# Dipole coupling in a hydrogen monolayer on Si(111)-(1×1)

**Student:** All the Si–H bonds in the layer are identical. If each one vibrates at $\omega_0$, the layer should absorb at $\omega_0$.

**Lecturer:** That holds if no bond feels another. Let them interact through their electric fields, with these premises:

1. The adsorbates are identical point dipoles normal to the surface, one on each site of a plane triangular lattice, with vacuum between them.
2. Their fields are unretarded. Image dipoles in the substrate, damping and every other coupling between adsorbates are left out.
3. Each adsorbate has one harmonic coordinate $Q$ with effective mass $\mu$, and its response to a field is linear.
4. The light's normal field $E_0$ is uniform over the layer.

I use Gaussian units, so a polarizability is a volume. In a normal local field $E$, the energy of one adsorbate is

$$V=\tfrac12\mu\omega_0^2Q^2-e^*QE-\tfrac12\alpha_eE^2 .$$

Here $\alpha_e$ is the electronic polarizability and $e^*$ the dynamic charge. The dipole is $-\partial V/\partial E$ and the force is $-\partial V/\partial Q$:

$$p=e^*Q+\alpha_eE,\qquad \mu\ddot Q=-\mu\omega_0^2Q+e^*E .$$

So $\omega_0$ is the frequency at zero local field, which is that of an adsorbate without neighbours.

**Student:** Where is the vibrational polarizability?

**Lecturer:** In a static field the second equation gives $Q=e^*E/(\mu\omega_0^2)$. The vibrational part of the dipole, $e^*Q$, is then $\alpha_vE$ with

$$\alpha_v=\frac{e^{*2}}{\mu\omega_0^2}.$$

This $\alpha_v$ is the static value. For a field varying as $e^{-i\omega t}$, the same equation gives the full polarizability

$$\alpha(\omega)=\alpha_e+\frac{\alpha_v}{1-\omega^2/\omega_0^2}.$$

## The neighbours' field

**Student:** Now the interaction. Two parallel dipoles side by side repel, so which sign does the field have?

**Lecturer:** Take a dipole $p$ along $z$. Its potential at lateral distance $r$ and height $z$ is $pz/(r^2+z^2)^{3/2}$. The normal field is minus the $z$-derivative, and in the plane $z=0$ it equals $-p/r^3$. It points against the dipole that makes it.

**Student:** But the dipoles need not move in step. Why should I add them all with the same sign?

**Lecturer:** Consider any lattice wave, $p_j=p\,e^{i\mathbf q\cdot\mathbf R_j}$. The field of the others at site $i$ is

$$-\sum_{j\ne i}\frac{p_j}{r_{ij}^3}=-p_i\,U(\mathbf q),\qquad U(\mathbf q)=\sum_{\mathbf R\neq0}\frac{\cos(\mathbf q\cdot\mathbf R)}{R^3}.$$

The sine terms cancel between $\mathbf R$ and $-\mathbf R$. A uniform field couples to the sum of the dipoles. With periodic boundaries, $\sum_j e^{i\mathbf q\cdot\mathbf R_j}$ vanishes unless $\mathbf q$ is zero or a reciprocal lattice vector, which describes the same motion. The infrared-active mode is therefore the in-phase one, with

$$U=U(0)=\sum_{\mathbf R\ne0}\frac1{R^3}.$$

## The frequency of the in-phase mode

**Student:** The neighbours' field opposes the dipole. Surely that weakens the vibration and lowers its frequency.

**Lecturer:** Follow the force. The local field and the dipole satisfy

$$E=E_0-Up,\qquad p=e^*Q+\alpha_eE .$$

Insert the first equation into the second and collect $p$:

$$p=\frac{e^*Q+\alpha_eE_0}{1+\alpha_eU}.$$

Put this back into the first:

$$E=\frac{E_0-Ue^*Q}{1+\alpha_eU}.$$

The equation of motion becomes

$$\mu\ddot Q=-\left[\mu\omega_0^2+\frac{e^{*2}U}{1+\alpha_eU}\right]Q+\frac{e^*E_0}{1+\alpha_eU}.$$

The opposing field pushes the displaced charge back towards $Q=0$. That adds a positive spring constant, so the frequency rises. Divide the bracket by $\mu$ and use $e^{*2}/\mu=\alpha_v\omega_0^2$:

$$\boxed{\;\Omega^2=\omega_0^2\left[1+\frac{\alpha_vU}{1+\alpha_eU}\right]\;}$$

**Student:** I don't trust the single factor $1+\alpha_eU$. Two dipoles interact, and the electrons screen both. Shouldn't it be squared?

**Lecturer:** Test it by a second route that never mentions $Q$. Each dipole obeys $p=\alpha(\omega)(E_0-Up)$, so

$$p=\frac{\alpha(\omega)}{1+\alpha(\omega)U}\,E_0 .$$

**Student:** The resonance is where the denominator vanishes:

$$1+\alpha_eU+\frac{\alpha_vU}{1-\omega^2/\omega_0^2}=0
\quad\Rightarrow\quad
\frac{\omega^2}{\omega_0^2}=1+\frac{\alpha_vU}{1+\alpha_eU}.$$

The factor does enter once. Is there no square anywhere?

**Lecturer:** There is, in the strength of the line. Insert $\alpha(\omega)$ and separate the resonant part:

$$\frac{p}{E_0}=\frac{\alpha_e}{1+\alpha_eU}+\frac{1}{(1+\alpha_eU)^2}\,\frac{e^{*2}/\mu}{\Omega^2-\omega^2}.$$

One factor comes from the reduced force of the light on $Q$, the other from the reduced dipole that $Q$ produces. The spring constant contains the reduced field once, acting on the bare charge $e^*$. The resonant term is nonzero for $e^*\neq0$, so the mode does absorb.

## The lattice sum

**Student:** For $U$ I would take the six nearest neighbours and stop.

**Lecturer:** Let us see what that drops. With lattice spacing $a$ and basis vectors at an angle $\pi/3$, a site $(m,n)$ has $R^2=a^2(m^2+mn+n^2)$. The sites with $m\ge1$, $n\ge0$ fill one sector, and its six rotations cover every site except the origin once. Group them in hexagonal shells $k=m+n$:

$$U=\frac{S}{a^3},\qquad S=6\sum_{k=1}^{\infty}\sum_{n=0}^{k-1}\frac1{(k^2-kn+n^2)^{3/2}}.$$

**Student:** The shells never end.

**Lecturer:** Sum the inner ones directly and approximate the rest by an integral. With $t=n/k$, the inner sum for large $k$ tends to

$$\frac1{k^2}\int_0^1\frac{dt}{(1-t+t^2)^{3/2}}
=\frac1{k^2}\left[\frac{2(2t-1)}{3\sqrt{1-t+t^2}}\right]_0^1=\frac{4}{3k^2}.$$

Replace the sum of $1/k^2$ over $k>K$ by the integral from $K+\tfrac12$ to infinity, which is $1/(K+\tfrac12)$. The outer shells then contribute $8/(K+\tfrac12)$. With $K=$ 40 this gives $S=$ 11.034. The six nearest neighbours supply 54.4 percent of it, so your shortcut loses the remainder.

## Numbers for the monohydride layer

**Student:** Then give me a shift for hydrogen on Si(111)-(1×1).

**Lecturer:** I can give one for a model layer of that kind, with one Si–H dipole per surface cell. All four parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Spacing $a$ | 3.8 Å |
| Wavenumber of the uncoupled bond, $\tilde\nu_0=\omega_0/2\pi c$ | 2100 cm⁻¹ |
| Electronic polarizability $\alpha_e$ | 1.0 Å³ |
| Vibrational polarizability $\alpha_v$ | 0.03 Å³ |

The lattice sum is $U=S/a^3=$ 0.2011 Å⁻³. The two dimensionless couplings are

- $\alpha_eU=$ 0.2011
- $\alpha_vU=$ 0.006033

Wavenumber is proportional to frequency, so the boxed formula applies to it directly:

$$\tilde\nu=\tilde\nu_0\sqrt{1+\frac{\alpha_vU}{1+\alpha_eU}} .$$

The result is $\tilde\nu=$ 2105.3 cm⁻¹, an upward shift of 5.27 cm⁻¹.

**Student:** And if I forget the electrons?

**Lecturer:** Setting $\alpha_e=0$ gives a shift of 6.32 cm⁻¹. The electronic response reduces the neighbours' field and with it the shift. Both numbers belong to the model, since they rest on its assumed parameters.

The shift without the electronic response is compared here with the shift for $\alpha_e=$ 1.0 Å³, as the spacing $a$ varies at fixed $\tilde\nu_0=$ 2100 cm⁻¹ and $\alpha_v=$ 0.03 Å³. Both shifts fall as the dipoles move apart, and the two curves draw together. Forgetting the electrons therefore costs most in a dense layer.

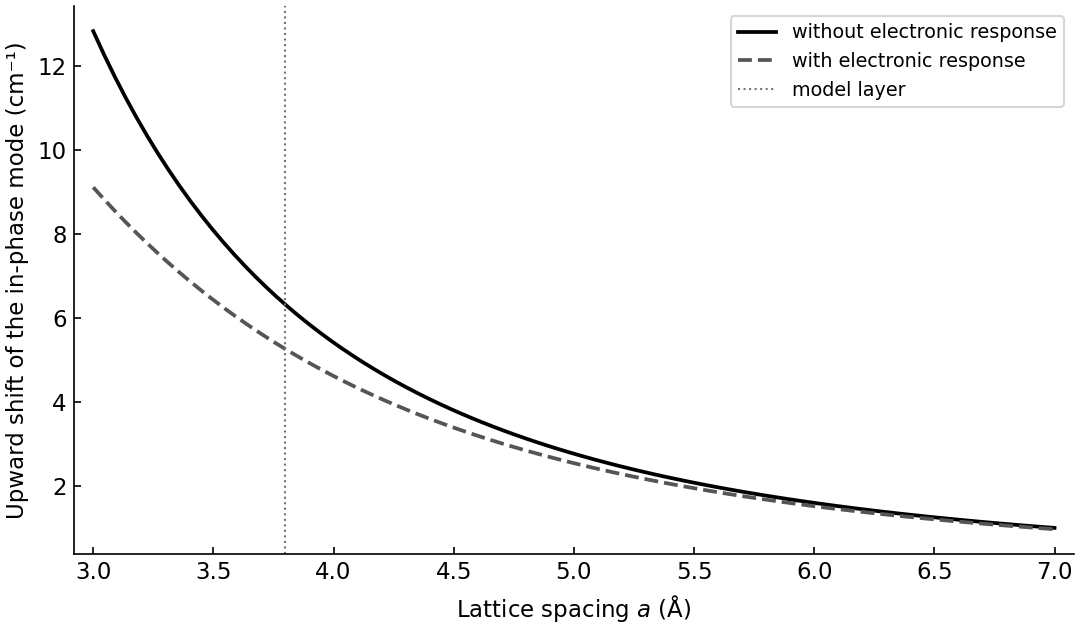

